Runaway field from polar optical phonon loss

Statement

Let an electron of mass m move in a parabolic band and be scattered, at zero temperature, by one longitudinal polar optical mode of frequency ω. When its kinetic energy W exceeds ħω, it loses on average the energy

S(W) = qF₀ (ħω/W) arcosh √(W/ħω), with F₀ = q m ω (1/κ∞ − 1/κ₀)/(4π ε₀ ħ),

per unit path length. Below ħω it loses none. The loss has a single maximum, at W = 1.72 ħω. An electron directed along the electric force therefore cannot be held by this loss at any energy once the field exceeds the runaway field

Fᵣ = 0.448 q m ω (1/κ∞ − 1/κ₀)/(4π ε₀ ħ).

Problems 1 to 6 prove this statement. Problems 7 and 8 draw its consequences for deflected electrons and for the distance that runaway takes. Problem 9 applies it to a model of a SiO₂ gate oxide.

Conventions and premises

SI units are used. The electron has the charge −q, with q > 0. The relative permittivities at frequencies far above and far below the mode are κ∞ and κ₀, with κ₀ > κ∞. F is the magnitude of the field inside the dielectric, and z is the distance along the force that this field exerts on the electron. Three abbreviations recur:

η = 1/κ∞ − 1/κ₀, x = W/ħω, K = √(2mω/ħ).

K is the wave number of an electron whose kinetic energy is ħω. The results hold under the following premises.

(A) The dielectric is a uniform, isotropic continuum with one polar optical mode, whose frequency does not depend on wave number. There are no other carriers to screen the interaction.

(B) The band is isotropic and parabolic at all energies. An electron of wave vector k has W = ħ²k²/2m, measured from the band edge, and the speed v = ħk/m.

(C) The lattice is at zero temperature, so there are no phonons to absorb. Emission through the Fröhlich interaction is the sole scattering process. Its rate is given by Fermi's golden rule between plane waves, unmodified by the applied field.

(D) The applied field is uniform and constant, and the separate emissions are replaced by their mean energy loss, acting continuously.

(E) The electron is directed: it moves along the force, and the deflection caused by an emission is left out.

Problem 1. The coupling to the mode

Show that in a volume Ω the matrix element M for the emission of a longitudinal phonon of wave vector Q obeys

|M|² = q² ħω η/(2ε₀ Ω Q²). (1)

Solution. Describe the relative displacement of the positive and negative ions by a vector field ξ, scaled so that the kinetic energy per volume is (∂ξ/∂t)²/2. Let E be the electric field that accompanies the vibration and D the electric displacement. The linear equations of the medium are

∂²ξ/∂t² = −ωₜ² ξ + bE, D = ε₀κ∞E + bξ.

Here ωₜ is the frequency of the vibration when E = 0. The same constant b stands in both equations because both terms derive from one coupling energy, −bξ·E per volume.

In a static field ξ = bE/ωₜ². The second equation then gives

κ₀ = κ∞ + b²/(ε₀ωₜ²).

In a longitudinal wave without free charge, Gauss's law requires D = 0, so that E = −bξ/(ε₀κ∞). This field adds to the restoring force, and the longitudinal frequency is

ω² = ωₜ² + b²/(ε₀κ∞) = ωₜ² κ₀/κ∞.

Eliminating ωₜ between the last two relations expresses b through the permittivities:

b² = ε₀ω² κ∞ (κ₀ − κ∞)/κ₀ = ε₀ω² κ∞² η.

Each longitudinal wave is a harmonic oscillator. On quantisation, the part of ξ that creates one phonon in the empty mode Q has the amplitude √(ħ/(2Ωω)) and the spatial factor exp(−iQ·r). The electric field of this wave is b/(ε₀κ∞) times as large in magnitude, and its potential is the field divided by Q. The spatial factor takes the electron from k to k − Q. Multiplying the potential by the charge and squaring gives

|M|² = q² b² ħ/(2Ωω ε₀² κ∞² Q²).

Inserting b² yields (1).

Problem 2. The phonons that can be emitted

Show that emission requires x ≥ 1. Defining u ≥ 0 by

x = cosh²u, that is, u = arcosh √x, (2)

show that the wave number of the emitted phonon lies between

Q₋ = K exp(−u) and Q₊ = K exp(u). (3)

Solution. Let μ be the cosine of the angle between k and Q. The energy of the final state exceeds that of the initial state by

Δ = ħ²|k − Q|²/2m + ħω − ħ²k²/2m = (ħ²/2m)(Q² − 2kQμ + K²).

Energy conservation, Δ = 0, fixes the angle for each Q:

μ = (Q² + K²)/(2kQ).

This expression is positive, so it is an admissible cosine if it does not exceed 1. The condition reads Q² − 2kQ + K² ≤ 0. It can be met if and only if k ≥ K, which is x ≥ 1 because x = k²/K². The allowed values of Q then lie between the two roots

Q± = k ± √(k² − K²).

By (2), k = K cosh u and √(k² − K²) = K sinh u. The sum and the difference of cosh u and sinh u are exp(u) and exp(−u), which proves (3). At the threshold x = 1 the interval shrinks to the single point Q = K.

Problem 3. The emission rate

Show that for x ≥ 1 the electron emits phonons at the rate

Γ = 2qF₀u/(mv), with F₀ = q m ω η/(4π ε₀ ħ). (4)

Solution. The golden rule sums over all phonon wave vectors:

Γ = (2π/ħ) Σ |M|² δ(Δ).

With k as the polar axis, the sum becomes an integral with the weight Ω/(2π)³ times 2πQ² dQ dμ. The factor Q² of this weight cancels the 1/Q² of (1), and the volume drops out:

Γ = [q²ωη/(4πε₀)] ∫ dQ ∫ dμ δ(Δ).

The integral over μ runs from −1 to 1. At fixed Q the mismatch Δ is linear in μ, with a slope of magnitude ħ²kQ/m. The integral over μ therefore equals m/(ħ²kQ) if the zero of Δ lies inside the range, and vanishes otherwise. By Problem 2 the zero lies inside for Q₋ < Q < Q₊. Hence

Γ = [q² m ω η/(4πε₀ħ²k)] ∫ dQ/Q = [qF₀/(ħk)] ln(Q₊/Q₋),

where the integral runs from Q₋ to Q₊. Equation (3) gives ln(Q₊/Q₋) = 2u, and ħk = mv, so (4) follows.

The constant F₀ is an electric field: q/(4πε₀) has the dimension of voltage times length, and mω/ħ that of an inverse area. All the dependence on the permittivities is contained in it.

Problem 4. The loss per path length

Show that the mean energy lost per unit path length is

S = qF₀ g(x), (5)

where g(x) = (arcosh √x)/x for x ≥ 1 and g(x) = 0 for x < 1. Show that g vanishes both at the threshold and in the limit of high energy, and express the mean free path through g.

Solution. Every emission removes the same energy ħω, so the mean loss per unit time is ħωΓ. In unit time the electron covers the path v. With (4),

S = ħωΓ/v = 2qF₀u ħω/(mv²).

Since mv² = 2W = 2xħω, this is qF₀u/x, which is (5). Below the threshold there is no emission and S = 0.

Near the threshold use √(x − 1) = sinh u. The ratio g/√(x − 1) equals u/(cosh²u sinh u), which tends to 1 as u → 0. Thus

g ≃ √(x − 1) as x → 1 from above,

and g is continuous at x = 1. Here and below, ≃ means that the ratio of the two sides tends to 1.

At high energy, exp(u) = √x + √(x − 1) ≃ 2√x, so that

g ≃ ln(4x)/(2x) as x → ∞.

This tends to zero. The interval of allowed phonons contributes a factor that grows as a logarithm, while the rate and the conversion from time to path each contribute a factor 1/v.

The mean free path for emission is λ = v/Γ = ħω/S. In terms of the length

ℓ = ħω/(qF₀) (6)

it is λ = ℓ/g(x). The greatest loss per path length therefore coincides with the shortest mean free path.

Problem 5. The peak of the loss

Show that g has a single maximum, at the value uₚ that solves

2u tanh u = 1, (7)

and that the position and height of the maximum are

xₚ = 4uₚ²/(4uₚ² − 1) = 1.72, gₚ = uₚ − 1/(4uₚ) = 0.448. (8)

Find also the curvature of g at the maximum.

Solution. For x > 1 the variable u increases with x, so the maximum may be sought in u. From g = u/cosh²u,

dg/du = (1 − 2u tanh u)/cosh²u.

The product 2u tanh u rises strictly from 0 to infinity, because both of its factors increase. It passes through 1 once. The derivative is positive before that point and negative after it, so g rises strictly to one maximum and then falls strictly. The numerical root of (7) is uₚ = 0.7717.

At the root, tanh uₚ = 1/(2uₚ), and therefore

1/xₚ = 1 − tanh²uₚ = 1 − 1/(4uₚ²).

Inverting this gives xₚ, and multiplying it by uₚ gives gₚ. This proves (8). The peak lies at the energy Wₚ = xₚħω.

For the curvature, differentiate once more and use the vanishing of the first derivative. At the peak,

d²g/du² = −2(tanh uₚ + uₚ/xₚ)/xₚ = −2[uₚ + 1/(4uₚ)]/xₚ,

dx/du = 2xₚ tanh uₚ = xₚ/uₚ.

At a stationary point d²g/dx² is the first of these divided by the square of the second. Writing d²g/dx² = −2β there, one obtains

gₚ − g ≃ β(x − xₚ)² as x → xₚ, with β = uₚ(4uₚ² + 1)/(4xₚ³) = 0.127. (9)

Problem 6. The runaway field

Define

Fᵣ = gₚF₀ = 0.448 q m ω η/(4π ε₀ ħ). (10)

Show that for 0 < F < Fᵣ a directed electron starting from rest is held at a finite energy below Wₚ. Show that for F > Fᵣ its energy grows without bound, whatever its initial value.

Solution. By premise (E) the path length is z, and the field supplies the energy qF per unit path. By premise (D) the lattice takes away S(W). The energy balance is

dW/dz = qF − S(W).

With f = F/F₀ and the length (6) it becomes

ℓ dx/dz = f − g(x). (11)

The electron is in balance where g(x) = f. By Problems 4 and 5, g rises from 0 to gₚ and falls back towards 0, so there are three cases.

For f < gₚ there are two balance points, x₁ and x₂, with 1 < x₁ < xₚ < x₂. Call their energies W₁ and W₂. The right side of (11) is positive below x₁, negative between x₁ and x₂, and positive above x₂. An electron that starts anywhere below x₂, and in particular one that starts from rest, therefore approaches x₁. The lower point is stable. The upper point is unstable: an electron that starts above it gains energy, loses less per unit path as a result, and continues to gain.

For f = gₚ the two points merge at xₚ. The constant x = xₚ solves (11), and g is smooth there, so by the uniqueness theorem for differential equations no other solution crosses it. An electron starting from rest approaches xₚ from below and is still held.

For f > gₚ there is no balance point. The right side of (11) is at least f − gₚ at every energy, and integration gives

W(z) ≥ W(0) + q(F − Fᵣ)z. (12)

The energy grows without bound for every initial value. The boundary between holding and runaway is thus F = gₚF₀, which is (10) and completes the proof of the opening statement.

The shortest mean free path is λₚ = ℓ/gₚ, so (10) can also be written

qFᵣλₚ = ħω.

The runaway field is the field that supplies one phonon energy over the shortest mean free path.

Problem 7. An electron that is not directed

Keep premises (A) to (D), but let the velocity make an angle θ with the force, which may change with time. Show that for F < Fᵣ an electron starting below W₂ stays below W₂ however θ varies. Show that at a constant angle with cos θ > 0 the runaway field is Fᵣ/cos θ.

Solution. The field does work at the rate qFv cos θ. The emission rate (4) does not depend on the direction of motion, because the band and the medium are isotropic. Hence

dW/dt = qv[F cos θ − F₀g(x)] ≤ qv[F − F₀g(x)].

For F < Fᵣ the last expression is negative at all energies between W₁ and W₂. The energy cannot rise through any level in this interval, whatever the angle, so an electron starting below W₂ remains below it.

At a constant angle, division by v gives the balance of Problem 6, with the path length in place of z and F cos θ in place of F. Runaway then sets in at F cos θ = Fᵣ.

Under the mean-loss premise, Fᵣ is therefore a lower bound on the field that an electron starting from rest needs in order to run away. The directed electron attains this bound.

Problem 8. The distance needed to run away

A directed electron starts from rest in a field F > Fᵣ. Show that the distance z at which it reaches the energy W obeys

W/(qF) ≤ z ≤ W/[q(F − Fᵣ)], (13)

and that, for a fixed W > Wₚ,

z ≃ 13.2 ℓ √[Fᵣ/(F − Fᵣ)] as F → Fᵣ from above. (14)

Solution. The right side of (11) is positive throughout, so the variables can be separated:

z = ℓ ∫ dx′/[f − g(x′)], from x′ = 0 to x′ = W/ħω. (15)

For W > ħω the part of the range below x′ = 1 contributes ℓ/f, which is the free flight up to the emission threshold. Since 0 ≤ g ≤ gₚ, the integrand lies between 1/f and 1/(f − gₚ). Multiplying these bounds by ℓW/ħω = W/(qF₀) gives (13).

For (14), put ε = f − gₚ and y = x′ − xₚ, and write the denominator in (15) as ε + y²B(y), where B = (gₚ − g)/y². By (9), B extends continuously to y = 0 with the value β. It is positive elsewhere because the maximum of g is unique. On the closed range of integration it therefore has a positive minimum. The substitution y = t√ε gives

(z/ℓ)√ε = ∫ dt/[1 + t²B(t√ε)].

For W > Wₚ the peak lies inside the range, so the limits of t tend to −∞ and +∞ as ε → 0. The positive minimum of B bounds the integrand by an integrable function. By the dominated convergence theorem the integral tends to

∫ dt/(1 + βt²) = π/√β.

Finally ε = gₚ(F − Fᵣ)/Fᵣ, which gives (14) with the coefficient π/√(βgₚ). The distance diverges at the runaway field because the net gain per unit path vanishes at the peak of the loss.

Problem 9. A gate oxide with the longitudinal mode of SiO₂

Represent SiO₂ by a model gate oxide that obeys premises (A) to (E) and has a single longitudinal mode of the given energy ħω = 0.153 eV. Assume the model parameters m = 0.5 mₑ, where mₑ is the free electron mass, κ∞ = 2 and κ₀ = 4. The film is d = 10 nm thick, and electrons enter it at the band edge with zero kinetic energy. All results below are those of this model.

(a) Find the energy of the peak loss, the runaway field and the corresponding voltage drop across the film.

(b) Find the balance energies at F = 1 MV/cm.

(c) At stress fields of 2, 4 and 6 MV/cm, decide whether an electron reaches W = 2 eV inside the film.

Solution. (a) By (8) the loss peaks at

Wₚ = xₚħω = 0.264 eV,

a value independent of the assumed mass and permittivities. With the given mode energy alone inserted, (10) reads

Fᵣ = (m/mₑ) η × 12.9 MV/cm.

The assumed permittivities give η = 0.250. With the assumed mass, F₀ = 3.61 MV/cm and

Fᵣ = 1.62 MV/cm.

The voltage drop across the film at this field is Fᵣd = 1.62 V. The length (6) is ℓ = 0.423 nm. At the peak the electron has the speed 4.31 × 10⁵ m/s and, by (4), emits at the rate 4.56 × 10¹⁴ s⁻¹. Its mean free path is λₚ = 0.946 nm, and the greatest loss that the mode can supply is ħω/λₚ = 0.162 eV per nm.

(b) This field lies below Fᵣ, with f = 0.277. The equation u/cosh²u = f has the roots u = 0.303 and u = 1.48. By (2) they correspond to

W₁ = 0.167 eV and W₂ = 0.819 eV.

An electron entering at the band edge approaches W₁ and does not exceed it anywhere in the film. Without loss it would have gained qFd = 1 eV. To run away at this field, it would have to enter with an energy above W₂.

A single peak, of height Fᵣ = 1.62 MV/cm, separates the steep rise of the loss above the threshold from its slow fall at high energy, as the plot of S/q against W shows for ħω = 0.153 eV and F₀ = 3.61 MV/cm. The line F = 1 MV/cm cuts the rising side at the stable energy W₁ and the falling side at the unstable energy W₂, and only between them does the loss exceed the gain from the field. A field above Fᵣ clears the whole curve and leaves no balance point.

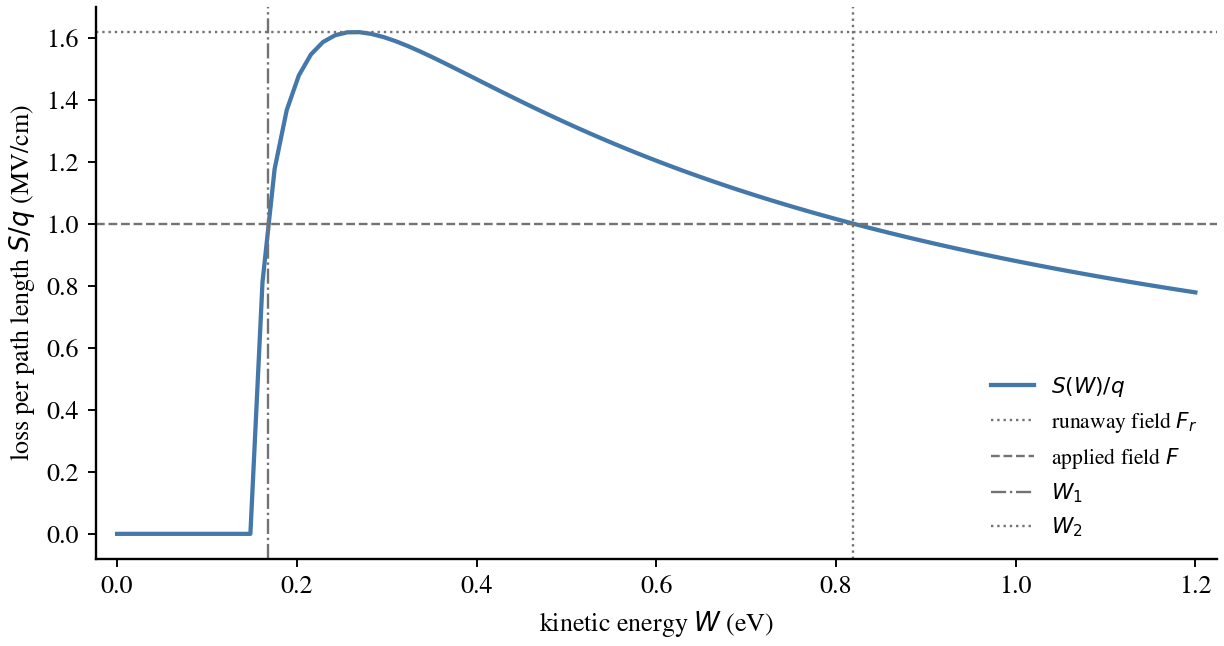

(c) All three fields exceed Fᵣ. The table gives the distance z from the integral (15), between its two bounds (13).

F (MV/cm) | lower bound (nm) | z (nm) | upper bound (nm)
2 | 10 | 20.7 | 52.4
4 | 5 | 6.48 | 8.40
6 | 3.33 | 3.91 | 4.56

At 2 MV/cm the distance exceeds the film thickness, so the electron leaves with less than 2 eV. It has nevertheless passed the peak of the loss: by (12) its exit energy is at least 0.382 eV, which is above Wₚ. At 4 and 6 MV/cm it reaches 2 eV inside the film and goes on gaining energy. Above 1.62 MV/cm the 0.153 eV mode of the model oxide provides no balance energy for a directed electron, and the exit energy is at least q(F − Fᵣ)d, a bound that grows in proportion to the thickness.